\section{Model, conventions and result}

An electron deflected by a nucleus hands it momentum and hence kinetic energy. We count a collision as a knock-on displacement when this recoil energy $E_R$ reaches a threshold $T_d$, taken to be the same for all recoil directions. The displacement cross section $\sigma_d$ is the part of the scattering cross section that meets this condition. An atom exposed to a fluence $\Phi$ (electrons per unit area) undergoes on average $\sigma_d\Phi$ such collisions.

The nucleus is a point charge $Ze$ of mass $M$, at rest before the collision and free during it. The electron has charge $-e$, mass $m$, speed $\beta c$ and kinetic energy $T=eU$, where $U$ is the accelerating voltage. The beam is unpolarized, and the final spin is summed over. Let $\alpha$ be the fine-structure constant and $r_e=\alpha\hbar/(mc)$ the classical electron radius. We shall show that the largest recoil energy is $T_m$, with
\begin{equation}\label{eq:Tm}
T_m=\frac{2T(T+2mc^2)}{Mc^2},\qquad x=\frac{T_m}{T_d},
\end{equation}
that $\sigma_d=0$ for $x<1$, and that for $x\ge1$
\begin{equation}\label{eq:result}
\begin{aligned}
\sigma_d&=\sigma_0\left\{x-1-\beta^2\ln x+\pi Z\alpha\beta\left[2(\sqrt{x}-1)-\ln x\right]\right\},\\
\sigma_0&=\pi Z^2r_e^2\,\frac{1-\beta^2}{\beta^4}.
\end{aligned}
\end{equation}
These formulas are of leading order in $(T+mc^2)/(Mc^2)$ and contain the orders $(Z\alpha)^2$ and $(Z\alpha)^3$ at fixed $\beta$.

In both derivations we set $\hbar=c=1$. The electron has total energy $E=T+m$ and momentum $p$, with $p^2=T(T+2m)$ and $\beta=p/E$. Its potential energy is $V=-a/r$, where $a=Z\alpha$. For the scattering angle $\theta$ and the coupling we abbreviate
\begin{equation}\label{eq:abbr}
s=\sin\frac{\theta}{2},\qquad w=\cos\frac{\theta}{2},\qquad
\eta=\frac{aE}{p}=\frac{a}{\beta},\qquad \eta'=\frac{am}{p}.
\end{equation}
It follows that $\eta^2-\eta'^2=a^2$. Since $p^2=m^2\beta^2/(1-\beta^2)$ and $r_e=\alpha/m$, the prefactor in \eqref{eq:result} is $\sigma_0=\pi\eta^2/p^2$.

\section{First derivation: propagator and Born series}

This route treats the potential as a perturbation of plane waves. It finds the amplitudes for one and for two interactions with the nucleus, forms the angular distribution, and integrates over angle.

\subsection{The two amplitudes}

The free Dirac Hamiltonian at momentum $\mathbf k$ is $H_0(\mathbf k)=\boldsymbol\alpha\cdot\mathbf k+\gamma^0m$. The three matrices $\boldsymbol\alpha$ and the matrix $\gamma^0$ are $4\times4$, anticommute with one another and square to one. Hence $H_0^2=k^2+m^2$, and the propagator for outgoing waves is
\begin{equation}\label{eq:prop}
\frac{1}{E-H_0(\mathbf k)+i0}=-\frac{E+H_0(\mathbf k)}{D_0},\qquad D_0=k^2-p^2-i0 .
\end{equation}
To make the integrals converge we replace $V$ by $-ae^{-\mu r}/r$, whose Fourier transform at wave vector $\mathbf q$ is $-4\pi a/(q^2+\mu^2)$. We let $\mu\to0$ in the cross section, at fixed $\theta>0$.

The initial and final momenta are $\mathbf p_i$ and $\mathbf p_f$, both of length $p$, so the momentum transfer $\mathbf q=\mathbf p_f-\mathbf p_i$ has length $q=2p\sin(\theta/2)$. The spinors $u_i$ and $u_f$ satisfy $H_0u=Eu$ and $u^\dagger u=1$. With this normalization the scattering amplitude is $-E/(2\pi)$ times the plane-wave matrix element of the Born series $V+V(E-H_0+i0)^{-1}V+\cdots$, and $d\sigma/d\Omega$ is its squared modulus. With the measure $d^3k/(2\pi)^3$ for the intermediate momentum, the first two terms are
\begin{equation}\label{eq:born}
A_1=\frac{2Ea}{q^2+\mu^2}\,u_f^\dagger u_i,\qquad
A_2=\frac{Ea^2}{\pi^2}\,u_f^\dagger\int d^3k\,\frac{E+H_0(\mathbf k)}{D_iD_fD_0}\,u_i ,
\end{equation}
where $D_i=(\mathbf k-\mathbf p_i)^2+\mu^2$ and $D_f=(\mathbf k-\mathbf p_f)^2+\mu^2$.

The denominator is unchanged by reflection in the scattering plane and by the reflection that exchanges $\mathbf p_i$ and $\mathbf p_f$. The integral of $\mathbf k$ therefore points along $\bar{\mathbf p}=(\mathbf p_i+\mathbf p_f)/2$, which has length $pw$. We take $\theta<\pi$, the end point following by continuity, and define two scalars by
\begin{equation}\label{eq:IJ}
I=\int\frac{d^3k}{D_iD_fD_0},\qquad
J\,\bar{\mathbf p}=\int\frac{\mathbf k\,d^3k}{D_iD_fD_0}.
\end{equation}
The Dirac equation for the two spinors turns $\boldsymbol\alpha\cdot\bar{\mathbf p}$, standing between them, into $E-\gamma^0m$. Thus
\begin{equation}\label{eq:A2}
A_2=\frac{Ea^2}{\pi^2}\,u_f^\dagger\left[E(I+J)+m\gamma^0(I-J)\right]u_i .
\end{equation}

\subsection{Spin sums}

Summing $uu^\dagger$ over the two spin states gives the projector $\Pi=(E+H_0)/(2E)$. A product of two different Dirac matrices, or of an odd number of them, has zero trace. The average over initial spins and the sum over final spins therefore involve
\begin{equation}\label{eq:traces}
\begin{aligned}
\tfrac12\operatorname{Tr}(\Pi_f\Pi_i)&=\frac{E^2+m^2+p^2\cos\theta}{2E^2}=1-\beta^2s^2,\\
\tfrac12\operatorname{Tr}(\Pi_f\gamma^0\Pi_i)&=\frac{m}{E}.
\end{aligned}
\end{equation}
Through order $a^3$ the cross section is $|A_1|^2+2\operatorname{Re}(A_1^*A_2)$. Both traces are real, so the imaginary parts of $I$ and $J$ drop out, and for $\mu\to0$
\begin{equation}\label{eq:interf}
\begin{aligned}
\frac{d\sigma}{d\Omega}={}&\frac{4E^2a^2}{q^4}(1-\beta^2s^2)\\
&+\frac{4E^2a^3}{\pi^2q^2}\left[E(1-\beta^2s^2)\operatorname{Re}(I+J)+\frac{m^2}{E}\operatorname{Re}(I-J)\right].
\end{aligned}
\end{equation}

\subsection{The momentum integrals}

The function $1/(k^2+\nu^2)$ is the Fourier transform of $e^{-\nu r}/(4\pi r)$. The convolution theorem then gives, for a vector $\mathbf h$ and $\Lambda>0$,
\begin{equation}\label{eq:conv}
\int\frac{d^3k}{[(\mathbf k-\mathbf h)^2+\Lambda^2](k^2+\nu^2)}
=2\pi^2\int_0^\infty e^{-(\Lambda+\nu)r}\,\frac{\sin hr}{hr}\,dr .
\end{equation}
The denominator $D_0$ corresponds to $\nu=-ip+0$.

For $I$ we merge two denominators with a Feynman parameter $y$:
\begin{equation}
\frac{1}{D_iD_f}=\int_0^1\frac{dy}{[(\mathbf k-\mathbf h)^2+\Lambda^2]^2},
\end{equation}
where $\mathbf h=y\mathbf p_i+(1-y)\mathbf p_f$ and $\Lambda^2=\mu^2+y(1-y)q^2$, so that $h^2+\Lambda^2=p^2+\mu^2$. Applying $-(2\Lambda)^{-1}\partial/\partial\Lambda$ to \eqref{eq:conv} squares the first denominator and gives $\pi^2/\{\Lambda[(\Lambda-ip)^2+h^2]\}$. Hence
\begin{equation}\label{eq:I}
I=\pi^2\int_0^1\frac{dy}{\Lambda(\mu^2-2ip\Lambda)} .
\end{equation}
The real part of the integrand is $\mu^2/[\Lambda(\mu^4+4p^2\Lambda^2)]$. Dropping $\mu^4$ gives the bound
\begin{equation}
0<\operatorname{Re}I<\frac{\pi^2\mu^2}{4p^2}\int_0^1\frac{dy}{\Lambda^3}
=\frac{\pi^2\mu}{p^2(q^2+4\mu^2)},
\end{equation}
so $\operatorname{Re}I$ vanishes as $\mu\to0$.

For $J$ we take the scalar product of its definition with $\bar{\mathbf p}$ and use the identity $\mathbf k\cdot\bar{\mathbf p}=p^2+\mu^2/2+D_0/2-(D_i+D_f)/4$. Each $D$ in the numerator cancels one in the denominator, leaving
\begin{equation}
p^2w^2J=\left(p^2+\frac{\mu^2}{2}\right)I+\frac{K-L}{2},\qquad
K=\int\frac{d^3k}{D_iD_f},\quad L=\int\frac{d^3k}{D_iD_0}.
\end{equation}
Both new integrals are cases of \eqref{eq:conv}:
\begin{equation}
K=\frac{2\pi^2}{q}\arctan\frac{q}{2\mu}\to\frac{\pi^3}{q},\qquad
\operatorname{Re}L=\frac{\pi^2}{p}\arctan\frac{2p}{\mu}\to\frac{\pi^3}{2p}.
\end{equation}
With $s=q/(2p)$ and $w^2=1-s^2$ we obtain
\begin{equation}\label{eq:ReJ}
\operatorname{Re}J\to\frac{\pi^3}{4p^3s(1+s)} .
\end{equation}
Because $E^2-m^2=E^2\beta^2$, the square bracket in \eqref{eq:interf} becomes $E\beta^2(1-s^2)\operatorname{Re}J$. The factor $4E^2a^2/q^4$ equals $\sigma_0/(4\pi s^4)$. Together they give the McKinley--Feshbach formula,
\begin{equation}\label{eq:MF}
\frac{d\sigma}{d\Omega}=\frac{\sigma_0}{4\pi s^4}\left[1-\beta^2s^2+\pi a\beta\,s(1-s)\right].
\end{equation}

\subsection{Recoil and the angular integral}

The nucleus takes up the momentum $-\mathbf q$. For $E\ll M$ it moves slowly, and its kinetic energy is
\begin{equation}\label{eq:recoil}
E_R=\frac{q^2}{2M}=\frac{2p^2}{M}s^2=T_m\sin^2\frac{\theta}{2}.
\end{equation}
Inserting $p^2=T(T+2m)$ gives the $T_m$ of \eqref{eq:Tm}. The condition $E_R\ge T_d$ reads $s\ge x^{-1/2}$. For $x<1$ no angle satisfies it, and $\sigma_d=0$. For $x\ge1$ we use $d\Omega=8\pi s\,ds$:
\begin{equation}
\sigma_d=2\sigma_0\int_{x^{-1/2}}^1\left[\frac{1}{s^3}-\frac{\beta^2}{s}+\pi a\beta\left(\frac{1}{s^2}-\frac{1}{s}\right)\right]ds .
\end{equation}
Twice the integrals of $s^{-3}$, $s^{-2}$ and $s^{-1}$ are $x-1$, $2(\sqrt x-1)$ and $\ln x$. These are the terms of \eqref{eq:result}.

\section{Second derivation: partial waves and invariants}

This route solves the Dirac equation in the unscreened Coulomb field, one angular momentum at a time. It builds the amplitudes from phase shifts, finds the recoil from four-momentum conservation, and integrates over recoil energy.

\subsection{Radial solutions}

Let $l$ be the orbital quantum number of the upper spinor component and $j$ the total angular momentum. Set $\kappa=-(l+1)$ for $j=l+1/2$ and $\kappa=l$ for $j=l-1/2$, and write $n=|\kappa|$. With upper and lower radial functions $G/r$ and $iF/r$, the Dirac equation reads
\begin{equation}\label{eq:radial}
\begin{aligned}
\frac{dG}{dr}&=-\frac{\kappa}{r}G+\left(E+m+\frac ar\right)F,\\
\frac{dF}{dr}&=\frac{\kappa}{r}F-\left(E-m+\frac ar\right)G .
\end{aligned}
\end{equation}
The substitution $G=\sqrt{E+m}\,(\phi_++\phi_-)$, $F=i\sqrt{E-m}\,(\phi_+-\phi_-)$ separates outgoing from incoming waves:
\begin{equation}\label{eq:phi}
r\frac{d\phi_\pm}{dr}=\pm i(pr+\eta)\phi_\pm-(\kappa\mp i\eta')\phi_\mp .
\end{equation}
A power law $r^\lambda$ at the origin requires $\lambda^2+\eta^2=\kappa^2+\eta'^2$. We take $a<1$ and keep the solution that vanishes there, for which $\lambda=\sqrt{n^2-a^2}$.

Write $Y_b(z)={}_1F_1(b;d;z)$ for Kummer's function with $d=2\lambda+1$ and $z=2ipr$. It obeys the contiguous relations $zY_b'+bY_b=bY_{b+1}$ and $zY_b'+(d-b-z)Y_b=(d-b)Y_{b-1}$. By the first of these the lower equation in \eqref{eq:phi}, and by the second the upper one, is solved by
\begin{equation}\label{eq:kummer}
\phi_-=r^\lambda e^{-ipr}Y_{\lambda+i\eta},\qquad
\phi_+=-\frac{\lambda+i\eta}{\kappa+i\eta'}\,r^\lambda e^{-ipr}Y_{\lambda+1+i\eta}.
\end{equation}

\subsection{Phase shifts}

For large $r$, with $\pm z=2pr\,e^{\pm i\pi/2}$, Kummer's function has the asymptotic form
\begin{equation}
Y_b\simeq\Gamma(d)\left[\frac{e^zz^{b-d}}{\Gamma(b)}+\frac{(-z)^{-b}}{\Gamma(d-b)}\right].
\end{equation}
The first term survives in $\phi_+$ and the second in $\phi_-$; the other two contributions fall off as $1/r$. We define the phase shift by $G\propto\sin X$, with $X=pr+\eta\ln 2pr-l\pi/2+\delta_\kappa$. This means $\phi_+/\phi_-\to-e^{2iX}$, and comparison gives
\begin{equation}\label{eq:S}
e^{2i\delta_\kappa}=\frac{\lambda-i\eta}{\kappa+i\eta'}\,
\frac{\Gamma(\lambda-i\eta)}{\Gamma(\lambda+i\eta)}\,e^{i\pi(l-\lambda)} .
\end{equation}
For both signs of $\kappa$, the branch that vanishes at $a=0$ is
\begin{equation}\label{eq:delta}
2\delta_\kappa=-\arctan\frac{\eta'}{\kappa}-\arctan\frac{\eta}{\lambda}
-2\arg\Gamma(\lambda+i\eta)+\pi(n-\lambda).
\end{equation}
At fixed $\beta$ the first three terms are odd in $a$ and the last is even. The whole second-order phase shift thus comes from $n-\lambda=a^2/(2n)+O(a^4)$. With the digamma function $\psi=\Gamma'/\Gamma$,
\begin{equation}\label{eq:dexp}
\delta_\kappa=-\eta\left[\psi(n)+\frac{1}{2n}\right]-\frac{\eta'}{2\kappa}+\frac{\pi a^2}{4n}+O(a^3).
\end{equation}

\subsection{Summing the partial waves}

For spin one half in a central field, the unpolarized cross section is $|f|^2+|g|^2$. The amplitudes without and with spin flip have the partial-wave expansions
\begin{equation}\label{eq:fg}
\begin{aligned}
f&=\frac1p\sum_{l\ge0}\left[(l+1)\,t_{-l-1}+l\,t_l\right]P_l(\cos\theta),\\
g&=\frac1p\sum_{l\ge1}\left[t_l-t_{-l-1}\right]P_l^1(\cos\theta),
\end{aligned}
\end{equation}
where $t_\kappa=(e^{2i\delta_\kappa}-1)/(2i)$, $P_l$ is the Legendre polynomial and $P_l^1=-dP_l/d\theta$. The term $l\,t_l$ is absent for $l=0$. For $\theta>0$ we define the series by Abel summation: insert a factor $\xi^l$ and let $\xi\to1$ from below.

Now $t_\kappa=\delta_\kappa+i\delta_\kappa^2+O(a^3)$. The first-order amplitudes are real, so the imaginary term $i\delta_\kappa^2$ first enters the cross section at order $a^4$. We may therefore replace $t_\kappa$ by \eqref{eq:dexp}. Put $\Delta=\eta-\eta'$ and use $\psi(l+1)=\psi(l)+1/l$. For $l\ge1$ the brackets in \eqref{eq:fg} become
\begin{equation}\label{eq:coef}
\begin{aligned}
(l+1)\delta_{-l-1}+l\delta_l&=-\eta(2l+1)\psi(l+1)+\frac{\pi a^2}{2},\\
\delta_l-\delta_{-l-1}&=\frac{\Delta}{2}\left(\frac1l+\frac1{l+1}\right)+\frac{\pi a^2}{4}\left(\frac1l-\frac1{l+1}\right).
\end{aligned}
\end{equation}
For $l=0$ the bracket in $f$ is $-\eta\psi(1)-\Delta/2+\pi a^2/4$.

Three of the required sums follow from the generating function $\sum_l\xi^lP_l=(1-2\xi\cos\theta+\xi^2)^{-1/2}$. We set $\xi=1$ for the first and integrate over $\xi$ from 0 to 1 for the second. For the third we subtract 1 and divide by $\xi$ before integrating:
\begin{equation}
\sum_{l\ge0}P_l=\frac1{2s},\qquad
\sum_{l\ge0}\frac{P_l}{l+1}=\ln\frac{1+s}{s},\qquad
\sum_{l\ge1}\frac{P_l}{l}=-\ln[s(1+s)].
\end{equation}
Applying $-d/d\theta=-(w/2)\,d/ds$ to the last two and combining them gives
\begin{equation}
\sum_{l\ge1}\left(\frac1l+\frac1{l+1}\right)P_l^1=\frac ws,\qquad
\sum_{l\ge1}\left(\frac1l-\frac1{l+1}\right)P_l^1=\frac{w}{1+s}.
\end{equation}
To find the remaining sum, $\sum_l(2l+1)\psi(l+1)P_l$, multiply it by $1-\cos\theta=2s^2$ and use $(2l+1)\cos\theta\,P_l=(l+1)P_{l+1}+lP_{l-1}$. For $l\ge1$ the coefficient of $P_l$ becomes
\begin{equation}
l\,[\psi(l+1)-\psi(l)]-(l+1)[\psi(l+2)-\psi(l+1)]=0,
\end{equation}
and for $l=0$ it is $-1$. The sum is therefore $-1/(2s^2)$. Through order $a^2$ the real parts of the amplitudes are
\begin{equation}\label{eq:amps}
\begin{aligned}
\operatorname{Re}f&=\frac{1}{2p}\left(\frac{\eta}{s^2}-\Delta\right)+\frac{\pi a^2}{4p}\,\frac{1-s}{s},\\
\operatorname{Re}g&=\frac{\Delta}{2p}\,\frac ws+\frac{\pi a^2}{4p}\,\frac{w}{1+s}.
\end{aligned}
\end{equation}
In the squares of the first-order terms we use $2\eta\Delta-\Delta^2=a^2$. In the cross terms $\Delta$ cancels, because $w^2/(1+s)=1-s$. Through order $a^3$ this leaves
\begin{equation}\label{eq:pw}
|f|^2+|g|^2=\frac{1}{4p^2}\left[\frac{\eta^2}{s^4}-\frac{a^2}{s^2}+\pi a^2\eta\,\frac{1-s}{s^3}\right].
\end{equation}
With $a=\beta\eta$ and $\sigma_0=\pi\eta^2/p^2$ this agrees with \eqref{eq:MF}.

\subsection{Recoil spectrum and the energy integral}

The total energy $W$ in the center-of-momentum frame obeys $W^2=M^2+2ME+m^2$. In that frame each particle has momentum $p_*=Mp/W$ and is deflected through an angle $\theta_*$. We evaluate the squared four-momentum transfer, with metric $(+,-,-,-)$, in two ways. For the nucleus in the laboratory it is $2M^2-2M(M+E_R)=-2ME_R$. For the electron in the center-of-momentum frame it is $-4p_*^2\sin^2(\theta_*/2)$. The two are equal by Lorentz invariance, so
\begin{equation}\label{eq:twobody}
E_R=\frac{2Mp^2}{M^2+2ME+m^2}\,\sin^2\frac{\theta_*}{2}.
\end{equation}
For $E/M\to0$ the two frames coincide, $\theta_*\to\theta$, and the prefactor becomes $2p^2/M=T_m$.

We can now label a collision by its recoil energy. Substituting $s^2=E_R/T_m$ and $d\Omega=4\pi\,dE_R/T_m$ in \eqref{eq:pw} gives the recoil spectrum for $0<E_R\le T_m$:
\begin{equation}\label{eq:spectrum}
\frac{d\sigma}{dE_R}=\sigma_0\left[\frac{T_m}{E_R^2}-\frac{\beta^2}{E_R}
+\pi a\beta\left(\frac{\sqrt{T_m}}{E_R^{3/2}}-\frac{1}{E_R}\right)\right].
\end{equation}
If $T_m<T_d$, the whole spectrum lies below the threshold and $\sigma_d=0$. Otherwise we integrate from $T_d$ to $T_m$:
\begin{equation}
\frac{\sigma_d}{\sigma_0}=\frac{T_m}{T_d}-1-\beta^2\ln\frac{T_m}{T_d}
+\pi a\beta\left[2\left(\sqrt{\frac{T_m}{T_d}}-1\right)-\ln\frac{T_m}{T_d}\right].
\end{equation}
This is \eqref{eq:result} again.

\section{What each route assumes}

\paragraph{Premises of both routes.}
An unpolarized electron obeys the one-particle Dirac equation in the static field of a single point nucleus. The collision is elastic, with no radiation and no contribution from the atomic electrons. The amplitudes are those of a fixed center, which requires $E\ll M$. The cross section is expanded at fixed $\beta$ and cut off after the third order in $a$. Since $a$ and $\eta'$ are both smaller than $\eta$, the small-coupling premise is $\eta=Z\alpha/\beta\ll1$.

The solid enters through the single number $T_d$. The nucleus starts at rest, recoils freely, and is counted as displaced with probability one for $E_R\ge T_d$ and zero otherwise. The vanishing of $\sigma_d$ for $x<1$ is a consequence of these premises. Both routes use them, so their agreement checks the scattering calculation and the kinematics within this model.

\paragraph{Premises of the Born route.}
The potential is a perturbation from the first step. It is given a finite range $1/\mu$, and the limit $\mu\to0$ is taken order by order in the cross section. The limit has to be taken there because, at $\mu=0$, the imaginary part of the integrand in \eqref{eq:I} is proportional to $1/[y(1-y)]$ and its integral diverges. The limit is taken at fixed $q>0$, which covers all displacing collisions, since they have $q\ge\sqrt{2MT_d}$. The recoil energy is the Newtonian $q^2/(2M)$, with $q$ computed for an electron that keeps its energy. On this route the term in $\pi Z\alpha\beta$ comes from $\operatorname{Re}J$, through the interference of one and two interactions.

\paragraph{Premises of the partial-wave route.}
The potential is central and has the Coulomb form at all distances, with no cutoff. Its long range appears as the phase $\eta\ln2pr$, which is common to all partial waves and drops out of the cross section. The route needs $a<1$ and selects the solution $r^\lambda$ at the origin. The phase shifts \eqref{eq:delta} contain all orders in $a$; the truncation comes at \eqref{eq:dexp}, with the premise that the Abel-summed series may be expanded term by term. The kinematics \eqref{eq:twobody} holds for any mass ratio and shows that $T_m$ exceeds the two-body maximum by the factor $1+2E/M+m^2/M^2$. On this route the term in $\pi Z\alpha\beta$ comes from the shift of the exponent from $n$ to $\lambda$.

\section{A model graphene sheet}

We restore $\hbar$ and $c$ and model a graphene sheet as independent carbon nuclei with $Z$ = 6, $M$ = 12 amu and an assumed threshold $T_d$ = 22 eV. All the following numbers belong to this model. Solving $T_m=T_d$ for the beam energy gives the onset of displacement,
\begin{equation}\label{eq:onset}
T_{\mathrm{th}}=\sqrt{m^2c^4+\tfrac12Mc^2T_d}-mc^2 ,
\end{equation}
which corresponds to 108.7 kV. The coupling is $Z\alpha$ = 0.0438. The expansion parameter $\eta$ is 0.0774 at the onset and decreases as the voltage rises. At 200 kV, $T_m$ exceeds the two-body maximum by 0.0127\,\%.

The table evaluates \eqref{eq:Tm} and \eqref{eq:result}, with cross sections in barns (b).

\begin{center}
\begin{tabular}{ccccc}
\hline
$U$ (kV) & $\beta$ & $T_m$ (eV) & $x$ & $\sigma_d$ (b)\\
\hline
80 & 0.502 & 15.8 & 0.717 & 0\\
100 & 0.548 & 20.1 & 0.913 & 0\\
120 & 0.587 & 24.5 & 1.115 & 3.85\\
160 & 0.648 & 33.8 & 1.538 & 10.7\\
200 & 0.695 & 43.7 & 1.988 & 13.3\\
\hline
\end{tabular}
\end{center}

The first two rows have $x<1$, so even a head-on collision transfers less than $T_d$. Just above the onset, expanding \eqref{eq:result} about $x=1$ gives
\begin{equation}
\sigma_d=\sigma_0(1-\beta^2)(x-1)+O\!\left((x-1)^2\right).
\end{equation}
The cross section thus rises linearly from zero. The factor $1-\beta^2$ is the bracket of \eqref{eq:MF} at $\theta=\pi$, the direction in which displacement first becomes possible.

The voltage $U$ runs upward from just above the onset at 108.7 kV in the figure, which shows $\sigma_d$ for carbon with $T_d$ = 22 eV, together with the same result without the term in $\pi Z\alpha\beta$ and with only $\sigma_0(x-1)$ kept. The cross section rises steeply at first and then flattens, because $\sigma_0$ falls while $x$ grows. The term in $\beta^2$ lowers it well below $\sigma_0(x-1)$, whereas the term in $\pi Z\alpha\beta$ raises it only slightly.

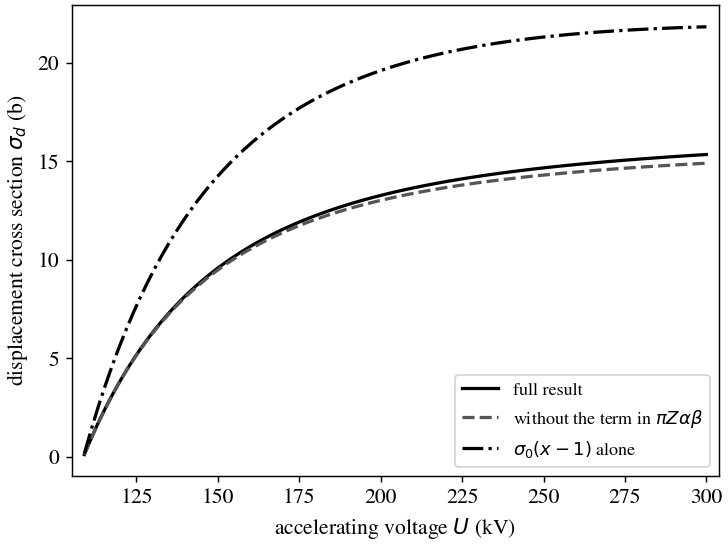

At 200 kV the displacing collisions are those with $\theta$ above 90.4 degrees, and $\sigma_0$ is 19.8 b. In the braces of \eqref{eq:result}, the term $x-1$ contributes 0.988, the term in $\beta^2$ subtracts 0.332, and the term in $\pi Z\alpha\beta$ adds 0.0127, which is 1.90\,\% of the total. A beam of current density $j_b$ delivers the fluence $\Phi=j_bt/e$ in a time $t$, so the mean time before a given atom is displaced is $e/(j_b\sigma_d)$. For $j_b$ = 100 $\mathrm{A/cm^{2}}$ at this voltage, that time is 121 s.